## Write power of a spin Hall line: the assumption of a fixed interface factor

### The scaling law

A heavy-metal line of thickness $t$ and resistivity $\rho$ occupies $0<z<t$. It rests on an insulator and carries a magnetic film of thickness $t_F$, resistivity $\rho_F$ and saturation magnetisation $M_s$. A steady, uniform electric field $E$ along $x$ drives both layers. We treat each layer as an Ohmic conductor of uniform resistivity, omit the inverse spin Hall current, and take the torque to come from the spin Hall effect of the line. The source is intrinsic, meaning that its spin Hall conductivity $\sigma_{SH}$ is independent of $\rho$.

Spin currents are written in electrical units: a spin current density $j_s$ along $z$ carries the angular-momentum flux $(\hbar/2e)j_s$, with $e>0$. The spin axis is $+y$ or $-y$, chosen so that $\sigma_{SH}>0$, and the magnetisation is perpendicular to it. The magnet absorbs a spin current density $J$, equivalent to a damping-like field $B_{DL}$:

$$J=\eta\,\sigma_{SH}E,\qquad B_{DL}=\frac{\hbar J}{2eM_st_F}. \tag{1}$$

The first relation defines the interface factor $\eta$. A prescribed torque fixes $J$, and hence $E=J/(\eta\sigma_{SH})$. The layers conduct in parallel, so the Joule power per unit area is

$$p=E^2\left(\frac{t}{\rho}+\frac{t_F}{\rho_F}\right)=\left(\frac{J}{\eta\,\sigma_{SH}}\right)^2\frac{t_F}{\rho_F}\left(1+\frac{\rho_c}{\rho}\right),\qquad \rho_c=\frac{t\,\rho_F}{t_F}. \tag{2}$$

At $\rho=\rho_c$ the two layers carry equal currents. Now vary $\rho$ with the thicknesses and the magnet unchanged. If $\eta$ keeps a fixed value $\eta_0$, the field $E_0=J/(\eta_0\sigma_{SH})$ is constant and

$$p_0=p_F\left(1+\frac{\rho_c}{\rho}\right),\qquad p_F=E_0^2\,\frac{t_F}{\rho_F}. \tag{3}$$

The power falls with $\rho$ towards the floor $p_F$, the heat produced by the current shunted through the magnet. The assumption of a fixed $\eta$ enters in the step from (2) to (3). To drop it we need $\eta$ as a function of $\rho$.

### The interface factor from spin diffusion

Take transport in the line to be diffusive, with a mean free path much shorter than both $t$ and the spin diffusion length $\lambda$. Let $\mu(z)$ be the difference between the spin-up and spin-down electrochemical potentials, divided by $e$. With $j_0=\sigma_{SH}E$,

$$j_s=j_0-\frac{1}{2\rho}\frac{d\mu}{dz},\qquad \frac{d^2\mu}{dz^2}=\frac{\mu}{\lambda^2}. \tag{4}$$

No spin enters the insulator, so $j_s(0)=0$. The upper interface is taken to conserve spin and to have a real spin-mixing conductance $G$ per unit area, independent of $\rho$, so $J=j_s(t)=G\mu(t)$. Define

$$r=\rho\lambda,\qquad g=2rG,\qquad u=t/\lambda .$$

The solution that satisfies the lower boundary condition is

$$\mu=2rj_0\left[\sinh\frac{z}{\lambda}+a\cosh\frac{z}{\lambda}\right],\qquad j_s=j_0\left[1-\cosh\frac{z}{\lambda}-a\sinh\frac{z}{\lambda}\right].$$

The upper boundary condition reads $1-\cosh u-a\sinh u=g(\sinh u+a\cosh u)$, which gives

$$a=\frac{1-\cosh u-g\sinh u}{\sinh u+g\cosh u}.$$

Inserting this in $J=gj_0(\sinh u+a\cosh u)$ yields

$$\eta=\frac{g(\cosh u-1)}{\sinh u+g\cosh u}. \tag{5}$$

The resistivity can act through $g$ and through $u$. We adopt Elliott–Yafet spin relaxation, in which each collision flips the spin with a fixed probability, and hold the band structure fixed. The diffusion constant $D$ and the spin lifetime $\tau_s$ are then both proportional to the collision time, and so to $1/\rho$. It follows that $\lambda=\sqrt{D\tau_s}\propto1/\rho$. Thus $r$ and $g$ are constants, while

$$u=\frac{t\rho}{r}$$

grows in proportion to $\rho$. Equation (5) tends to a constant as $u\to\infty$:

$$\eta_0=\frac{g}{1+g}.$$

Under these premises, a fixed interface factor amounts to assuming that the line is many spin diffusion lengths thick. Making the line cleaner at fixed thickness lowers $u$ and moves it away from that limit.

### The first correction

Introduce $q=e^{-u}$ and $b=(1-g)/(1+g)$, so that $0<q<1$ and $|b|<1$. Since

$$\cosh u-1=\frac{(1-q)^2}{2q},\qquad \sinh u+g\cosh u=\frac{(1+g)(1-bq^2)}{2q},$$

equations (2), (3) and (5) give

$$p=Kp_0,\qquad K=\left(\frac{\eta_0}{\eta}\right)^2=\frac{(1-bq^2)^2}{(1-q)^4}=1+4q+(10-2b)q^2+O(q^3). \tag{6}$$

To first order in $q$ the scaling law becomes

$$\boxed{\,p\simeq p_F\left(1+\frac{\rho_c}{\rho}\right)\left(1+4e^{-t\rho/r}\right)} \tag{7}$$

The relative correction does not contain $G$. To see why, rewrite (5) as

$$J=\frac{2rj_0\tanh(u/2)}{1/G+2r\coth u}.$$

The numerator is the spin accumulation $\mu(t)$ at $G=0$, when the lower face holds an equal and opposite accumulation. Diffusion between the two faces reduces each by the factor $\tanh(u/2)=1-2q+O(q^2)$. The denominator is the sum of the spin resistances of the interface and the line, and it is unchanged at first order because $\coth u=1+O(q^2)$. The field must therefore rise by the fraction $2q$, and the power by $4q$.

The correction also changes the slope of the scaling law. Differentiating (6) gives

$$w(u)\equiv-\frac{d\ln K}{du}=\frac{4q(1-bq)}{(1-q)(1-bq^2)}>0 .$$

Hence $K$ decreases monotonically to 1. The power still falls with $\rho$ towards the same floor, and (3) underestimates it at every finite $\rho$. The local exponent is

$$n\equiv-\frac{d\ln p}{d\ln\rho}=n_0+u\,w(u),\qquad n_0=\frac{\rho_c}{\rho+\rho_c}. \tag{8}$$

The fixed-factor exponent $n_0$ is less than 1. Its first correction is $4ue^{-u}$, which is $u$ times the relative correction to the power.

### Size for a clean Pt line under Co

We represent a clean Pt line under 1 nm of Co by a model with assumed parameters; the results below are those of the model. For the line we assume $t$ = 6 nm, $\rho$ = 20 µΩ cm, $r$ = 5 × 10⁻¹⁶ Ω m² and $\sigma_{SH}$ = 3 × 10⁵ S/m. For the interface we assume $G$ = 6 × 10¹⁴ S/m², and for the magnet $\rho_F$ = 40 µΩ cm and $M_s$ = 1.4 × 10⁶ A/m. The required damping-like field is 10 mT.

These values give $g$ = 0.60, $\eta_0$ = 0.375, $E_0$ = 3.78 × 10⁵ V/m, $\rho_c$ = 240 µΩ cm and a floor $p_F$ = 0.357 mW/µm². The spin diffusion length is 2.5 nm, so $u$ = 2.4 and $q$ = 0.0907.

The first correction raises the power by 36.3% of $p_0$. The second-order term adds 7.8%, and the full expression (6) gives an excess of 45.7%. The table shows the effect of changing $\rho$ with $t$, $r$ and the other assumed parameters fixed.

| $\rho$ (µΩ cm) | $u$ | $4q$ | $K-1$ | $p_0$ (mW/µm²) | $p$ (mW/µm²) |
|---|---|---|---|---|---|
| 10 | 1.2 | 1.20 | 3.01 | 8.94 | 35.8 |
| 20 | 2.4 | 0.363 | 0.457 | 4.65 | 6.77 |
| 40 | 4.8 | 0.0329 | 0.0336 | 2.50 | 2.59 |
| 80 | 9.6 | 2.71 × 10⁻⁴ | 2.71 × 10⁻⁴ | 1.43 | 1.43 |

At 20 µΩ cm the exponent is $n_0$ = 0.923 with a fixed interface factor, 1.79 with the first correction, and 1.86 from (8). The correction about doubles it. Doubling the resistivity from this value divides the power by 2.62, whereas (3) predicts 1.86.

The plot below shows the power against $\rho$ on logarithmic axes, with $t$ = 6 nm, $B_{DL}$ = 10 mT and the other assumed parameters fixed. Above about 40 µΩ cm, where $u$ = 4.8, the full result (6) nearly coincides with the fixed-factor law (3), but in cleaner lines it rises much more steeply as $\rho$ falls. The first-order form (7) captures most of the excess at 20 µΩ cm and less than half of it at 10 µΩ cm.

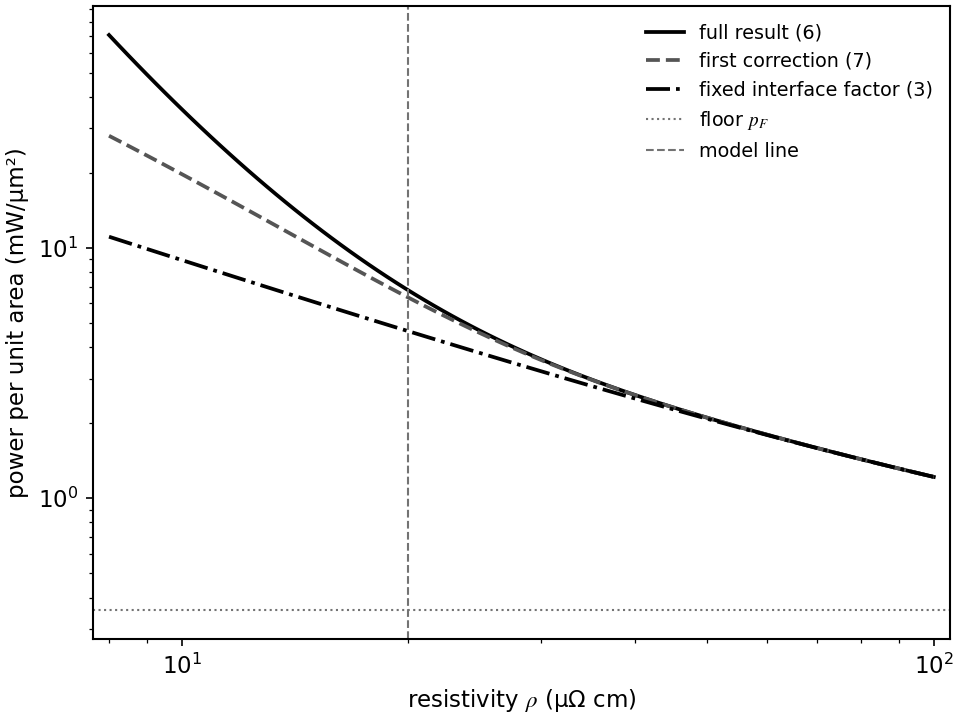

Thickening the line reduces $K$ but adds conducting cross-section. At fixed $\rho$,

$$p=E_0^2\,\frac{\lambda}{\rho}\,(u+u_F)\,K(u),\qquad u_F=\frac{\rho\,t_F}{\lambda\,\rho_F}.$$

This expression grows without bound for large $u$, and also for small $u$, where $\eta\simeq u^2/2$. It therefore has a minimum, at a point $u_*$ that satisfies

$$w(u_*)=\frac{1}{u_*+u_F}.$$

Since $w\simeq4q$, the first correction at the thickness of least power is $1/(u_*+u_F)$ to leading order. In the model $u_F$ = 0.20 and $u_*$ = 2.42, corresponding to a thickness of 6.06 nm. A line of that thickness dissipates 44% more than the fixed-factor law (3) gives for it.